Dear colleague,

A pit count on a flat section gives the dislocation length per volume once the directions of the lines are known. Let P be the number of pits per area, L_V the line length per volume, and θ the angle between a line and the normal of the section. The relation is

P = L_V ⟨|cos θ|⟩,   (1)

where the average is taken over line length. It gives P = L_V |cos θ| for parallel lines and P = L_V/2 for isotropically oriented ones. The derivation follows, then its use for the tangles in cast multicrystalline silicon.

PREMISES

(a) Every crossing of a dislocation line with the section gives one pit, every counted pit marks one crossing, and all pits are resolved. Cutting and etching leave the course of the lines at the section unchanged.

(b) In any finite block the lines consist of finitely many smooth pieces of finite length. Along each piece the height above a reference plane parallel to the section rises, falls or stays constant. Lines may bend, branch, close into loops or end at grain boundaries.

(c) The tangle is statistically homogeneous: the expected line length per volume, the distribution of its directions and the expected number of crossings per area are the same at every position. I write E[...] for the expectation over equivalent realisations of the tangle.

STEP 1. ONE LINE PIECE AND A STACK OF PLANES

Take a block of cross-section A and height H. Let n be the unit normal of the section and z the height along n, with 0 < z < H. Describe a line piece by its arc length s, and let t be its unit tangent. Its height changes as

dz/ds = t·n = cos θ.

Reversing the sense in which the line is followed changes the sign of cos θ and leaves |cos θ| as it was, so no sense needs to be chosen.

If the piece rises or falls throughout, each plane z = h between its end heights cuts it once, and every other plane misses it. The heights at which it is cut therefore fill an interval of length

|Δz| = ∫ |cos θ| ds.

If the piece stays at constant height, it lies in a single plane. A single height adds nothing to an integral over h, and |cos θ| = 0 along the piece, so the same equation holds with zero on both sides. The end points and branch points that neighbouring pieces share occupy finitely many heights and add nothing either.

Let N(h) be the number of crossings of the plane z = h with all lines in the block. Summing over the pieces gives

∫₀ᴴ N(h) dh = Σ ∫ |cos θ| ds.   (2)

Curvature does not enter separately: a bent line counts through the directions of its elements.

STEP 2. FROM THE STACK TO ONE SECTION

By premise (c), E[N(h)] = P A at every height h, where P now denotes the expected pit density. Because N(h) is not negative, expectation and integration may be exchanged. The expectation of equation (2) is then

P A H = E[ Σ ∫ |cos θ| ds ].

Let Λ be the total line length in the block, so that L_V = E[Λ]/(A H). Define the length-weighted average as

⟨|cos θ|⟩ = E[ Σ ∫ |cos θ| ds ] / E[Λ].

Dividing the previous equation by A H gives P = L_V ⟨|cos θ|⟩, which is equation (1).

Since |cos θ| ≤ 1, it follows that L_V ≥ P for any distribution of directions. The expected pit density is thus a lower bound on the length density.

STEP 3. PARALLEL LINES

If all lines make the same angle θ with the normal, the average is that one value:

P = L_V |cos θ|.   (3)

A direct count confirms this. Straight parallel lines of length density L_V pierce a plane perpendicular to themselves L_V times per area. A section of area A, seen along the lines, has the projected area A |cos θ|. It is therefore pierced L_V A |cos θ| times.

STEP 4. ISOTROPIC LINES

Isotropy means that the share of line length with directions in a solid angle dΩ is dΩ/(4π). With dΩ = sin θ dθ dφ,

⟨|cos θ|⟩ = (1/4π) ∫₀^{2π} dφ ∫₀^π |cos θ| sin θ dθ.

The integral over φ gives 2π. The two halves of the θ range contribute equally, so

⟨|cos θ|⟩ = (1/2) · 2 · ∫₀^{π/2} cos θ sin θ dθ = (1/2) · 2 · (1/2) = 1/2.

Hence

P = L_V/2,   or   L_V = 2P.   (4)

Circular loops give an independent check. Let there be M loops of radius r per volume, with isotropic axes and homogeneously distributed centres. A loop whose axis makes the angle β with n spans the height 2r sin β, and a plane inside that span cuts it twice. The expected number of crossings per area is therefore

P = 2 · M · 2r ⟨sin β⟩.

For isotropic axes ⟨sin β⟩ = (1/2) ∫₀^π sin²β dβ = π/4, so P = π r M. The line length per volume is L_V = 2π r M, and the ratio P/L_V is again 1/2.

STEP 5. IF YOU MEASURE INCLINATIONS AT THE PITS

The average in equation (1) runs over line length in the volume. An average over pits is a different quantity, because steep lines meet the section more often than shallow ones.

Take θ as the acute angle, 0 ≤ θ ≤ π/2, and let f(θ) dθ be the share of line length between θ and θ + dθ. Equation (1), applied to these lines alone, says that they produce L_V f(θ) cos θ dθ pits per area. Their share of all pits is q(θ) dθ, with

q(θ) = f(θ) cos θ / ⟨cos θ⟩.

Suppose that no finite share of the length lies parallel to the section. Averaging 1/cos θ over the pits then gives

∫ q(θ)/cos θ dθ = (1/⟨cos θ⟩) ∫ f(θ) dθ = 1/⟨cos θ⟩,

and therefore

L_V = P ⟨1/cos θ⟩_pits.   (5)

This form needs no assumption of isotropy, but it does need the inclination of the line at each pit.

For isotropic lines f(θ) = sin θ, so q(θ) = 2 sin θ cos θ. The pit average of 1/cos θ is then 2, in agreement with equation (4). The pit average of cos θ is 2/3. Putting that value into equation (1) in place of 1/2 would give 3P/2, which is 3/4 of the true L_V.

Steep lines are over-represented among the pits: q(θ) lies above f(θ) at angles below 60° and below it at larger angles, falling to zero for lines parallel to the section. The curves show the two distributions for isotropic lines, each as a share per radian, against the acute angle θ between line and normal.

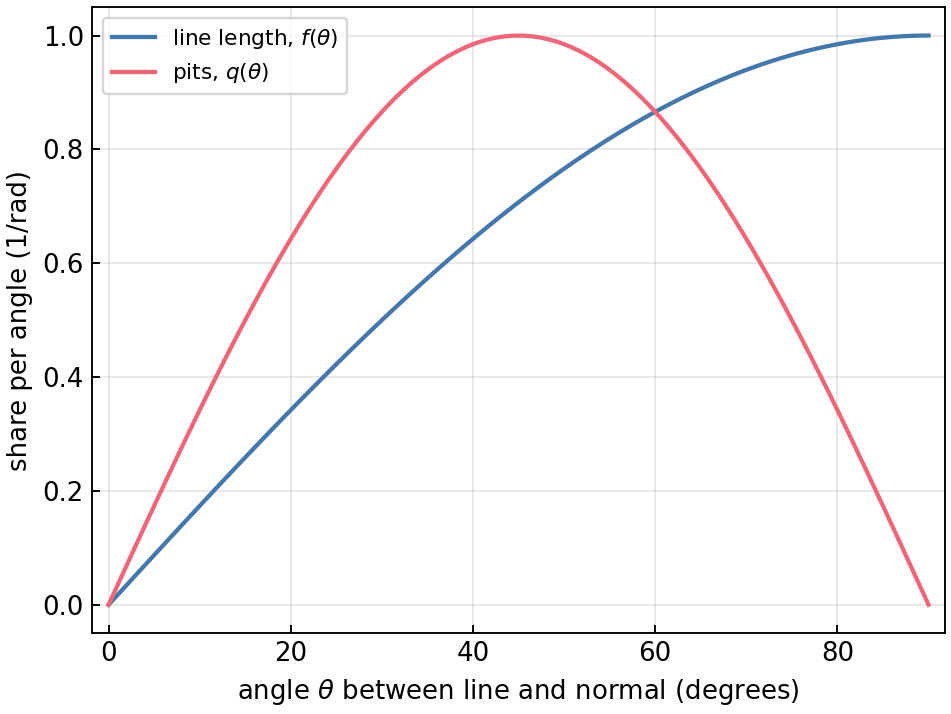

STEP 6. GRAINS

Within one grain the lines may favour a few crystal directions, and the factor 1/2 then need not hold. Consider a model grain whose line length is shared equally among the six ⟨110⟩ directions. For a section normal along [001], two of the directions lie in the section and four have |cos θ| = 1/√2. The factor is

⟨|cos θ|⟩ = (4/6)(1/√2) = √2/3.

For a normal along [111], three directions lie in the section and three have |cos θ| = √(2/3), so the factor is

⟨|cos θ|⟩ = (3/6) √(2/3) = 1/√6.

The same tangle thus shows different pit densities in differently oriented grains.

An average over many grains restores the factor 1/2 under one further premise: the grain orientations are uniformly random and independent of the grain shapes, of the length density in each grain and of the line directions relative to its crystal axes. A line element with the fixed crystal direction u then has the direction Ru in the wafer, where R is a uniformly random rotation. Ru is uniformly distributed over the sphere whatever u is. The distribution of line length over directions, taken over all grains, is therefore isotropic, and equation (4) applies to the mean pit density.

NUMERICAL ILLUSTRATION

Take a model section of cast multicrystalline silicon that satisfies premises (a) to (c) and the grain premise of step 6. Eight square fields, each of side 0.1 mm, are placed at random in different grains. For this example let the counts be

34, 81, 22, 57, 140, 45, 63, 38.

The mean count is N̄ = 60 per field. Dividing by the field area gives

P = 6.00 × 10⁵ cm⁻².

Equation (4) then gives

L_V = 2P = 1.20 × 10⁶ cm per cm³.

A volume of 1 cm³ thus contains an expected line length of 12000 m. The lower bound from step 2, which needs no isotropy, is L_V ≥ P; evaluated with the measured mean it is half of this result.

For the uncertainty, treat the field counts N_j as independent draws from one distribution. Their sample standard deviation is

s = √[ Σ (N_j − N̄)² / (8 − 1) ] = 37.2.

Pits scattered independently at a uniform mean density would follow Poisson statistics, with a standard deviation estimated by √N̄ = 7.75. The observed scatter is larger, so I take the error from the fields themselves. The standard error of the mean count is s/√8, a relative error of 22 percent. The factor 2 in equation (4) is fixed by the premises, so L_V has the same relative error:

L_V = 1.20 × 10⁶ cm⁻², with a standard error of 2.63 × 10⁵ cm⁻².